Subject: Rounded corners in the raised density of polysilicon over oxide pillars

Dear Ines,

The rule that converts drawn density into raised-film density assumes that a square pillar still has a square outline after deposition. For a conformal polysilicon film, that assumption counts too much raised area at the corners. It also closes the film between pillars too early. Here is where it enters, and what replaces it.

THE RULE AND ITS ASSUMPTION

Take square oxide pillars of side w on a square grid of pitch p, with w < p. Let the film move each raised edge outward by b. The rule gives the raised density

ρₛ = min(1, (w + 2b)²/p²).

The subscript s stands for sharp corners. To get the square of side w + 2b, one moves the four edge lines outward and extends them until they meet. Each new corner then lies a distance √2 b from the old one, although the edges have moved by b. This extension is the assumption I want to drop.

WHAT A CONFORMAL FILM DOES

I model the LPCVD polysilicon as perfectly conformal: a film of thickness t fills every point within distance t of the original oxide surface. The pillars have vertical walls and height h > t, and heights are measured from the oxide floor.

At a lateral distance d ≤ t from the nearest pillar, the top of the film lies at h + √(t² − d²), which is at least h. At d > t it lies at t, the level of the floor film. I call the first region raised. Its boundary is d = t, so the edge shift is b = t.

Around one pillar, the raised region consists of three parts:

- the pillar footprint, with area w²;
- four strips along its edges, with total area 4wb;
- four quarter discs at its corners, with total area πb².

Let a = (p − w)/2 be half the gap between facing pillars. As long as b ≤ a, neighbouring regions do not overlap, and the density with rounded corners is

ρᵣ = (w² + 4wb + πb²)/p².

The sharp rule has 4b² in place of πb². Its excess is therefore

Δ = ρₛ − ρᵣ = (4 − π)b²/p², for b ≤ a.

The term linear in b is untouched, so the first correction is quadratic in the film thickness. Relative to the area that the sharp rule adds to the drawn pillar, 4wb + 4b², the excess is the fraction

(1 − π/4) b/(w + b).

At fixed thickness, this fraction grows as the pillars get smaller.

AFTER THE EDGES MEET

At b = a the films on facing walls touch, and the sharp rule reports a density of 1. The rounded film still has a hole where four pillar corners face each other. The centre of that hole is √2 a from each corner, so it closes at b = √2 a.

To find the hole's area U per cell, divide the square of side 2a between the four pillar corners into quarters. Put the origin at one pillar corner. In its quarter, 0 ≤ x ≤ a and 0 ≤ y ≤ a, this corner is the nearest part of any pillar. The open part therefore satisfies x² + y² > b². With s = √(b² − a²), the four quarters give

U = 4 ∫ₛᵃ [a − √(b² − x²)] dx
  = 4a² − 4as − πb² + 4b² arccos(a/b), for a ≤ b ≤ √2 a.

In this range ρₛ = 1, so Δ = U/p². At b = a the formula gives U = (4 − π)a², which joins the earlier result. Its derivative is

dU/db = −4b [π/2 − 2 arccos(a/b)].

This is negative until b = √2 a, where both U and its derivative vanish. The excess thus rises up to b = a and falls afterwards. Its largest value is

Δmax = (1 − π/4)(1 − w/p)².

For a given ratio w/p, that maximum does not depend on the absolute size of the pattern.

How far does the sharp rule run ahead of the rounded outline as the film thickens? The plot shows both densities against b/a for w/p = 0.4, with ρᵣ continued as 1 − U/p² beyond b = a. The curves are farthest apart at b = a, where the sharp rule reaches 1, and they meet again at b = √2 a.

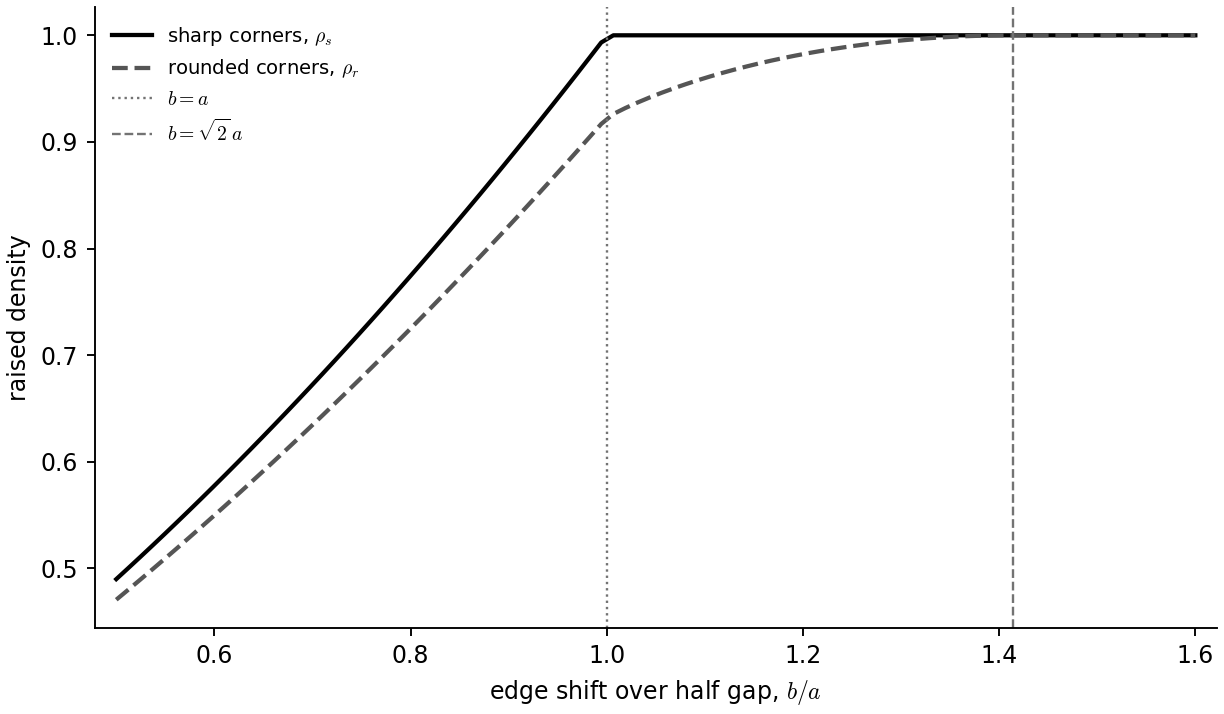

NUMBERS FOR A PILLAR ARRAY

Take a model array with w = 200 nm, p = 500 nm and h = 300 nm. The half gap is a = 150 nm. Three film thicknesses show the three situations.

1. Open gaps, t = 100 nm.
The sharp rule gives ρₛ = 0.640, and the rounded outline gives ρᵣ = 0.606. The excess is Δ = 0.034. Of the area that the sharp rule adds to the pillars, 7.2 % is not there.

2. Edges just touching, t = 150 nm.
The sharp rule gives 1, and the rounded outline gives 0.923. The excess is at its maximum, Δ = 0.077.

3. Past first contact, t = 180 nm.
The sharp rule still gives 1. The rounded outline gives 0.982, so Δ = 0.018. The last hole closes at t = √2 a = 212 nm.

WHAT THIS CHANGES IN POLISHING

Suppose your removal model takes the rate on raised film as K/ρ, where K is the blanket rate. In the first case, replacing ρₛ by ρᵣ raises the predicted initial rate by 5.7 %.

Between first contact and final closure, the change is one of kind. Suppose polishing removes everything above the pillar tops and nothing below them. The holes then remain as pits, because their floor is at height t and the polished plane is at height h. Their depth is h − t, and they cover the area fraction U/p². For the third film, they are 120 nm deep. The sharp rule predicts no pits at all.

This gives you a direct test. Cut the polished array along the diagonal that joins the facing corners of two diagonal neighbours. The opening along that line has length 2(√2 a − t), which is 64.3 nm for the third film. If the corners were sharp, the cut would show continuous polysilicon there.

THE INWARD CASE

For a film that moves the raised edge inward by b, the density is (w − 2b)²/p² when w > 2b, and zero otherwise. The distance argument leaves this unchanged. The points inside a square that lie farther than b from its boundary form a smaller square with sharp corners. The correction therefore belongs to outward growth, and the two signs of bias need different corner rules.

For your polysilicon layout, then, I would use ρᵣ up to t = a, 1 − U/p² from there to t = √2 a, and 1 for thicker films that still satisfy t < h.

Yours,
Tomas